REVERSAL BARRIER OF A FINITE UNIAXIAL STRIP

A strip of length L and cross-section S lies along x, from x = 0 to x = L. Its magnetisation direction m(x) is a unit vector, uniform over the cross-section, and makes the angle θ(x) with the easy axis. The exchange stiffness is A > 0. The effective anisotropy constant is Kᵤ > 0, in which the magnetostatic energy is counted as a local term. The ends are free and no field is applied. If ψ(x) is the azimuth of m about the easy axis, the energy is

U = S ∫₀ᴸ [A(θ′² + sin²θ ψ′²) + Kᵤ sin²θ] dx.

The stored states are θ = 0 and θ = π, both with U = 0. The barrier ΔU is the smallest value, over all continuous paths between them, of the highest energy met on the path. Continuity is meant in the energy norm, so that m(x) at each point also varies continuously along a path. The length unit is λ = √(A/Kᵤ). The complete elliptic integrals are written with the modulus k:

K(k) = ∫₀^(π/2) dt/√(1 − k² sin²t),  E(k) = ∫₀^(π/2) √(1 − k² sin²t) dt.

PROBLEM 1. When uniform rotation stops being the easiest route

Find the highest energy met in uniform rotation. Then show that its top, θ = π/2, can be lowered by a non-uniform distortion if L > πλ.

Solution. With θ the same everywhere and ψ constant, U = KᵤSL sin²θ. The highest value is KᵤSL, at θ = π/2. Hence ΔU ≤ KᵤSL for every L.

Write θ = π/2 + φ and keep ψ constant. The energy becomes

U = S ∫₀ᴸ [Aφ′² + Kᵤ cos²φ] dx.

For small φ, cos²φ = 1 − φ² to second order. The distortion φ = a cos(πx/L) has zero slope at both ends and changes the energy by

δU = S ∫₀ᴸ [Aφ′² − Kᵤφ²] dx = (SLa²/2)(Aπ²/L² − Kᵤ).

This is negative when L > π√(A/Kᵤ) = πλ. A uniform φ = a also lowers the energy, by KᵤSLa². Beyond L = πλ the uniform top therefore has two independent directions of descent, whereas a simple pass between two valleys has one. The pass must be sought among non-uniform states.

PROBLEM 2. The cheapest segment pinned at one end

A segment of length ℓ has φ = 0 at s = 0 and a free end at s = ℓ. Find the profile that minimises

∫₀^ℓ [Aφ′² + Kᵤ cos²φ] ds.

Solution. The integrand is convex and quadratic in φ′ and bounded below, so a minimiser exists by Tonelli's theorem. Replacing φ by arcsin|sin φ| changes neither φ′² nor cos²φ, so a minimiser can be chosen with 0 ≤ φ ≤ π/2. It obeys the Euler equation and the free-end condition

Aφ″ = −Kᵤ sin φ cos φ,  φ′(ℓ) = 0.

Suppose φ is not identically zero. If it touched 0 at some s > 0, its slope there would vanish, and uniqueness of solutions of the Euler equation would make it zero everywhere. If it touched π/2, the same argument would make it π/2 everywhere, against φ(0) = 0. Thus 0 < φ < π/2 for s > 0. Then φ″ < 0, and the slope falls steadily to zero at the free end. The profile rises monotonically.

Multiplying the Euler equation by 2φ′ and integrating gives

λ²φ′² = k² − sin²φ,  k = sin φ(ℓ).

Set sin φ = k sin t, with t running from 0 to π/2. Then dφ = k cos t dt/√(1 − k² sin²t) and λφ′ = k cos t, so

ds = λ dt/√(1 − k² sin²t),  ℓ = λK(k).

K(k) rises from π/2 at k = 0 without bound as k → 1. A non-zero profile therefore exists if and only if ℓ > πλ/2, and its k is unique.

In that range φ = 0 is not the minimiser. The trial function φ = a sin(πs/2ℓ) changes its energy, to second order, by (ℓa²/2)(Aπ²/4ℓ² − Kᵤ) < 0. So the minimiser is the rising profile for ℓ > πλ/2, and φ = 0 for ℓ ≤ πλ/2. In the second case we set k = 0.

PROBLEM 3. Energy of the segment

Let e(ℓ) be the minimum found in Problem 2, an energy per unit cross-section. Evaluate it for ℓ > πλ/2, and find how it changes with ℓ.

Solution. The first integral turns the energy density into

Aφ′² + Kᵤ cos²φ = Kᵤ(k² − sin²φ) + Kᵤ(1 − sin²φ) = Kᵤ(1 + k² − 2k² sin²t).

The bracket equals 2(1 − k² sin²t) − (1 − k²). Multiplying by ds, integrating over t and using Kᵤλ = √(AKᵤ) gives

e(ℓ) = √(AKᵤ) [2E(k) − (1 − k²)K(k)],  ℓ = λK(k).

For the derivative, use

dE/dk = (E − K)/k,  dK/dk = [E − (1 − k²)K]/[k(1 − k²)].

They give

d[2E − (1 − k²)K]/dk = [E − (1 − k²)K]/k = (1 − k²) dK/dk.

Since dℓ = λ dK and √(AKᵤ)/λ = Kᵤ,

de/dℓ = Kᵤ(1 − k²).

For ℓ ≤ πλ/2 the minimiser is φ = 0, so e = Kᵤℓ and de/dℓ = Kᵤ, which is the same formula with k = 0. As k never decreases with ℓ, the slope of e never increases: e(ℓ) is concave.

PROBLEM 4. The barrier

Prove that ΔU = 2S e(L/2), and write it out for L > πλ.

Solution. First, no path can stay lower. Along any path the component of m on the easy axis, taken at the midpoint x = L/2, goes continuously from 1 to −1. At some stage it is zero, so φ(L/2) = 0 there. Dropping the term in ψ′² cannot raise the energy. What remains is the energy of two segments of length L/2, each pinned at φ = 0 at the midpoint and free at its other end. Each costs at least S e(L/2). Hence ΔU ≥ 2S e(L/2).

Second, a path with this maximum exists. For L ≤ πλ it is uniform rotation, because 2S e(L/2) = KᵤSL.

For L > πλ, place a point x₀ in the strip where φ = 0. To its right use the minimising profile of length L − x₀, with φ ≥ 0. To its left use the minimising profile of length x₀ with its sign reversed, so that φ ≤ 0. The energy of this state is

W(x₀) = S[e(x₀) + e(L − x₀)].

Its derivative follows from Problem 3:

dW/dx₀ = KᵤS[k²(L − x₀) − k²(x₀)],

where k(ℓ) denotes the modulus belonging to length ℓ. This is non-negative for x₀ < L/2 and non-positive for x₀ > L/2. As x₀ slides from L to 0, the energy never exceeds W(L/2) = 2S e(L/2).

At x₀ = 0 the whole strip has 0 ≤ φ < π/2. Continue with φ → (1 − q)φ + qπ/2, where q grows from 0 to 1. The slope shrinks and φ rises towards π/2 at every point, so both energy terms fall, and the path ends at θ = π. At x₀ = L the mirror-image construction leads to θ = 0. The complete path has the maximum 2S e(L/2), which equals the lower bound.

With ℓ = L/2 in Problem 3, the barrier for L > πλ is

ΔU = S√(AKᵤ) [4E(k) − 2(1 − k²)K(k)],  K(k) = L/(2λ) = (L/2)√(Kᵤ/A).

At x₀ = L/2 the two halves join into one odd function about the midpoint. It satisfies the Euler equation throughout and has zero slope at both ends, so the top of the path is a stationary state of the strip.

PROBLEM 5. From the uniform barrier to the wall energy

Show that the result joins the uniform barrier in value and slope at L = πλ. Find its limit for a long strip and the leading correction.

Solution. As L → πλ from above, k → 0 and K, E → π/2. The bracket tends to 2π − π = π, so

ΔU → πS√(AKᵤ) = KᵤS(πλ),

which is the uniform barrier at that length. Differentiating ΔU = 2S e(L/2) gives

dΔU/dL = KᵤS(1 − k²).

At k = 0 this is KᵤS, the slope of the uniform barrier. Value and slope are both continuous. For L > πλ the slope is positive but smaller than KᵤS, so ΔU keeps growing with length and lies below KᵤSL.

As L → ∞, k → 1, E → 1 and (1 − k²)K → 0. Therefore

ΔU → 4S√(AKᵤ).

This is the energy of a domain wall in an infinite strip: there λφ′ = cos φ, and the energy is 2S√(AKᵤ) ∫ cos φ dφ taken from −π/2 to π/2.

For the correction, use K(k) ≃ ln[4/√(1 − k²)] as k → 1. With K(k) = L/(2λ) this gives √(1 − k²) ≃ 4 exp[−L/(2λ)]. Integrating the slope KᵤS(1 − k²) from L to infinity yields

ΔU ≃ 4S√(AKᵤ)[1 − 4 exp(−L/λ)].

The barrier approaches the wall energy from below, exponentially in L/λ.

The barrier ΔU, in units of S√(AKᵤ), is plotted against L/λ with S, A and Kᵤ held fixed, together with the uniform-rotation value KᵤSL and the wall energy. Up to L = πλ the barrier follows the uniform line; beyond, it leaves that line without a kink and levels off towards the wall energy.

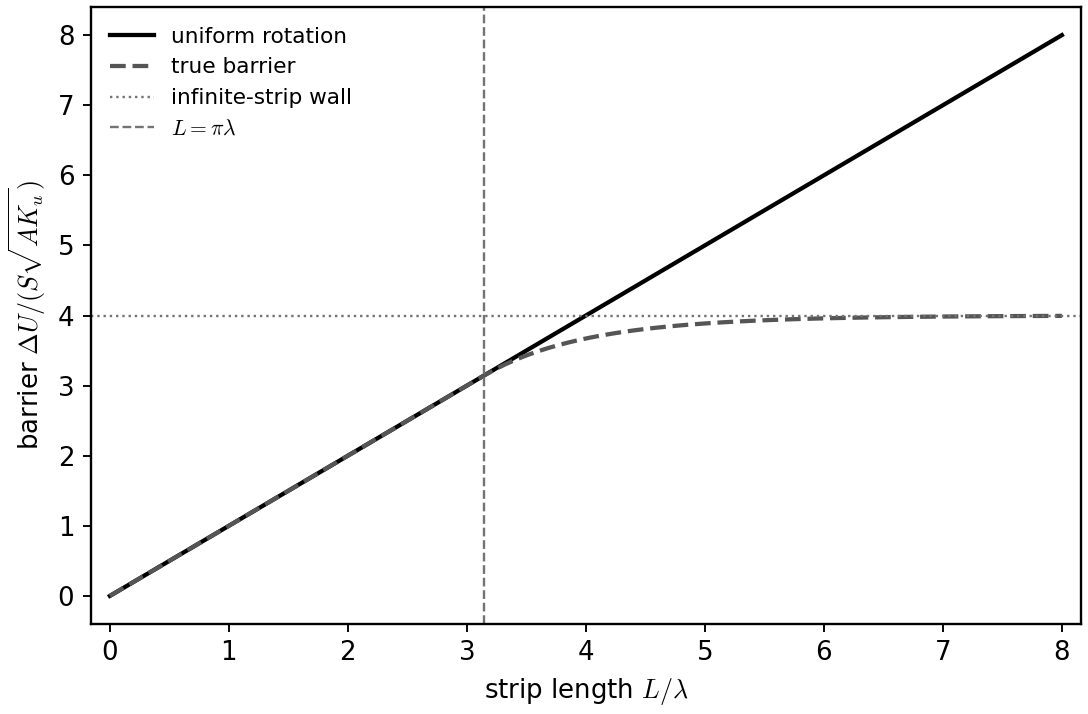

PROBLEM 6. A Co/Pt strip 100 nm long

A model Co/Pt strip with a perpendicular easy axis has length 100 nm, width 40 nm and thickness 2 nm, and is held at 300 K. Assume A = 10⁻¹¹ J/m and Kᵤ = 3 × 10⁴ J/m³. Find the barrier and the mean retention time τ. For the latter take the Néel–Arrhenius law τ = τ₀ exp(ΔU/k_BT), with k_B the Boltzmann constant and an assumed attempt time τ₀ = 1 ns. Compare with the uniform-rotation estimate.

Solution. The length unit is λ = 18.3 nm, and the threshold length is πλ = 57.4 nm. The strip is longer than this, so the non-uniform barrier applies.

The modulus follows from K(k) = L/(2λ) = 2.739. Its numerical solution is k = 0.9637, for which E(k) = 1.080. At the top of the barrier the magnetisation at the two ends has turned by arcsin k = 74.5° from the equatorial direction, in opposite senses.

The bracket in the barrier formula is 4E − 2(1 − k²)K = 3.931. With S = 80 nm² the three energies are:

Non-uniform barrier: ΔU = 1.08 eV = 41.6 k_BT
Uniform rotation: KᵤSL = 57.9 k_BT
Infinite-strip wall: 4S√(AKᵤ) = 42.3 k_BT

The retention time is τ = 1.15 × 10⁹ s. With one year taken as 3.156 × 10⁷ s, this is 36 years, which exceeds ten years. Putting KᵤSL into the same law with the same τ₀ would overstate τ by a factor of 1.3 × 10⁷.

The slope found in Problem 5 shows what more length would bring. At this length, dΔU/dL is 0.071 times the uniform value KᵤS. Since ΔU stays below the wall energy, lengthening the strip at fixed S, A and Kᵤ can add at most 0.73 k_BT. With τ₀ held fixed, τ can then grow by at most a factor of 2.1. The cross-section enters ΔU as a plain factor, so in this model a larger S raises the barrier in proportion.

These values belong to the model strip with its assumed A, Kᵤ and τ₀.